Dear colleague,

Capacitance readings on a reverse-biased silicon diode determine its doping and built-in voltage, and with them the largest bias step that the Newton–Kantorovich theorem certifies for a depletion model of it.

**The step bound.** Write the device equations as $F(x,V)=G(x)-Vb=0$, with $G$ continuously differentiable, $b$ a constant vector and $V$ positive in reverse. Let $x_0$ solve them at $V$, with invertible Jacobian $J=G'(x_0)$. Fix a vector norm and its induced matrix norm, and suppose that on the closed ball of radius $r$ about $x_0$

$$\|J^{-1}[G'(x)-G'(\tilde x)]\|\le\omega\,\|x-\tilde x\|.$$

Multiplying the equations by a constant invertible matrix leaves $\omega$ unchanged: it is affine invariant. Let $\alpha$ be the norm of the first Newton correction. The theorem states that the iterates from $x_0$ converge to a solution if $\alpha\omega\le1/2$ and $(1-\sqrt{1-2\alpha\omega})/\omega\le r$. Given the first condition, $r\ge1/\omega$ secures the second.

At $V+\Delta V$ the residual of $x_0$ is $-b\,\Delta V$, so the first correction is $J^{-1}b\,\Delta V$. Differentiating $F=0$ gives $dx/dV=J^{-1}b$, hence $\alpha=\|dx/dV\|\,|\Delta V|$. Provided $r\ge1/\omega$, convergence is guaranteed for

$$|\Delta V|\le\Delta V_{\max}=\frac{1}{2\omega\,\|dx/dV\|}.\tag{1}$$

**The readings.** These values are made for the exercise. They refer to 300 K and an area $A$ of 1.00 mm², with a standard uncertainty of 1 %. Each capacitance has an independent standard error $\sigma_C$ of 0.2 pF; the voltages are taken as error-free.

| $V_i$ (V) | $C_i$ (pF) |
|---|---|
| 1 | 211.9 |
| 3 | 146.6 |
| 5 | 119.3 |
| 7 | 102.7 |
| 9 | 91.9 |

Model the diode as an abrupt p⁺n junction below breakdown, with uniform donor density $N$, built-in voltage $V_{bi}$ and the whole potential drop across a depleted n layer of width $W$. The permittivity $\varepsilon$ is 11.7 times $\varepsilon_0$ (compiled value, Ioffe Institute), and $q$ is the elementary charge. Poisson's equation gives

$$U\equiv V+V_{bi}=aW^2,\qquad a=\frac{qN}{2\varepsilon}.$$

With $C=\varepsilon A/W$,

$$y\equiv C^{-2}=m(V+V_{bi}),\qquad m=\frac{2}{q\varepsilon A^2N}.$$

**The inversion.** To first order, $y_i$ has standard error $2\sigma_C/C_i^3$; let the weight $w_i$ be its inverse square. With bars for weighted means, $S=\sum w_i$ and $D=\sum w_i(V_i-\bar V)^2$, least squares gives

$$m=\frac1D\sum_i w_i(V_i-\bar V)\,y_i,\qquad V_{bi}=\frac{\bar y}{m}-\bar V.$$

The readings yield $N$ = 1.00 × 10¹⁶ cm⁻³ and $V_{bi}$ = 0.848 V, with $\chi^2$ = 3.0 for three degrees of freedom.

Take $W$ as Newton's unknown, so that $G=aW^2$ on the real line. At the old solution $W_0$ we have $J=2aW_0$, $\omega=1/W_0$ for every $r$, and $dW/dV=W_0/(2U)$. Equation (1) becomes

$$\Delta V_{\max}=V+V_{bi},\tag{2}$$

which is 1.848 V at a bias of 1 V.

For $\Delta V<-U$ the equation has no real root, so the constant 1/2 in (1) cannot be raised. For $\Delta V>-U$, with positive root $W_*$, each Newton step squares the ratio $(W_k-W_*)/(W_k+W_*)$, which starts below one in magnitude. Towards higher reverse bias, (2) is therefore sufficient but not necessary.

The plot below shows the five readings as $C^{-2}$ against $V$, with the fitted line extended to its zero at $V=-V_{bi}$, where the model's depletion width vanishes. By (2), the certified step at any bias is the horizontal distance from that zero, so it grows from 1.848 V at the first reading to 9.848 V at the last.

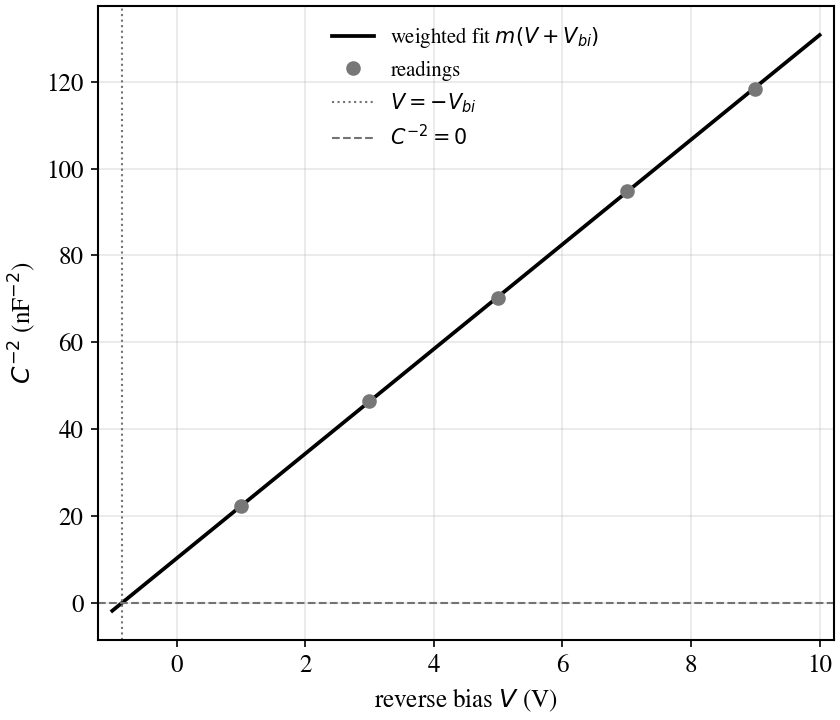

**How the errors carry through.** Varying the fit at fixed weights gives, to first order,

$$\delta(\Delta V_{\max})=\delta V_{bi}=\sum_i g_i\,\delta y_i,\qquad g_i=\frac{w_i}{m}\left[\frac1S-\frac{\bar y\,(V_i-\bar V)}{mD}\right].$$

Independent errors add as $\sum g_i^2/w_i$. The cross term vanishes because $\sum w_i(V_i-\bar V)=0$, leaving

$$\sigma_{\Delta V}^2=\frac1{m^2}\left[\frac1S+\frac{\bar y^2}{m^2D}\right],$$

so $\sigma_{\Delta V}$ = 6.9 mV at every bias. The slope has variance $1/D$. With $\varepsilon$ held fixed, $(\sigma_N/N)^2=1/(m^2D)+(2\sigma_A/A)^2$, and the doping is uncertain by 2.0 %.

The area does not enter (2), and a common gain error drops out because $\sum g_iy_i=0$. A parallel stray capacitance $C_p$ does enter, through $\delta y_i=-2C_p/C_i^3$. An assumed $C_p$ of 1 pF raises the inferred step by 23 mV, more than twice $\sigma_{\Delta V}$.

Subtracting this shift and $2\sigma_{\Delta V}$ from $V_{bi}$ leaves $V_{\rm low}$ = 0.812 V. The rule $V\to2V+V_{\rm low}$ satisfies (2) for every built-in voltage of at least $V_{\rm low}$. It takes you from 1 V through 2.81 V and 6.44 V to 9 V in three steps, the last one shortened.

**Potentials as unknowns.** Now resolve the n side on a uniform mesh, omitting holes and keeping Boltzmann electrons with a constant quasi-Fermi level. Measure the potential $u$ from the neutral bulk in units of $V_T=k_BT/q$, and the spacing $s$ in Debye lengths $\sqrt{\varepsilon V_T/(qN)}$. For nodes $j=1,\dots,M$,

$$F_j=\frac{2u_j-u_{j-1}-u_{j+1}}{s^2}+e^{u_j}-1,\qquad u_0=-\frac{U}{V_T},\quad u_{M+1}=0.$$

Bias again enters linearly. The Jacobian is strictly diagonally dominant, with positive diagonal and nonpositive off-diagonal entries, so $J^{-1}$ has no negative entry. Applying $J$ to the vector of ones gives

$$J\mathbf 1=e^{u}+(\mathbf e_1+\mathbf e_M)/s^2,$$

where $e^u$ has components $e^{u_j}$ and $\mathbf e_j$ are unit vectors. Thus $J^{-1}e^u$ and $J^{-1}\mathbf e_1/s^2$ have entries between zero and one.

In the maximum norm, the second bound gives $\|du/dV\|\le1/V_T$. Within the ball the slope of each exponential is at most $e^re^{u_j}$, so the first bound allows $\omega=e^r$. Choosing $re^r=1$, that is $r$ = 0.567, meets $r\ge1/\omega$, and (1) certifies

$$|\Delta V|\le rV_T/2,$$

or 7.33 mV. This sufficient step holds for every mesh spacing, doping and built-in voltage, so the errors of your readings do not enter it.

With best regards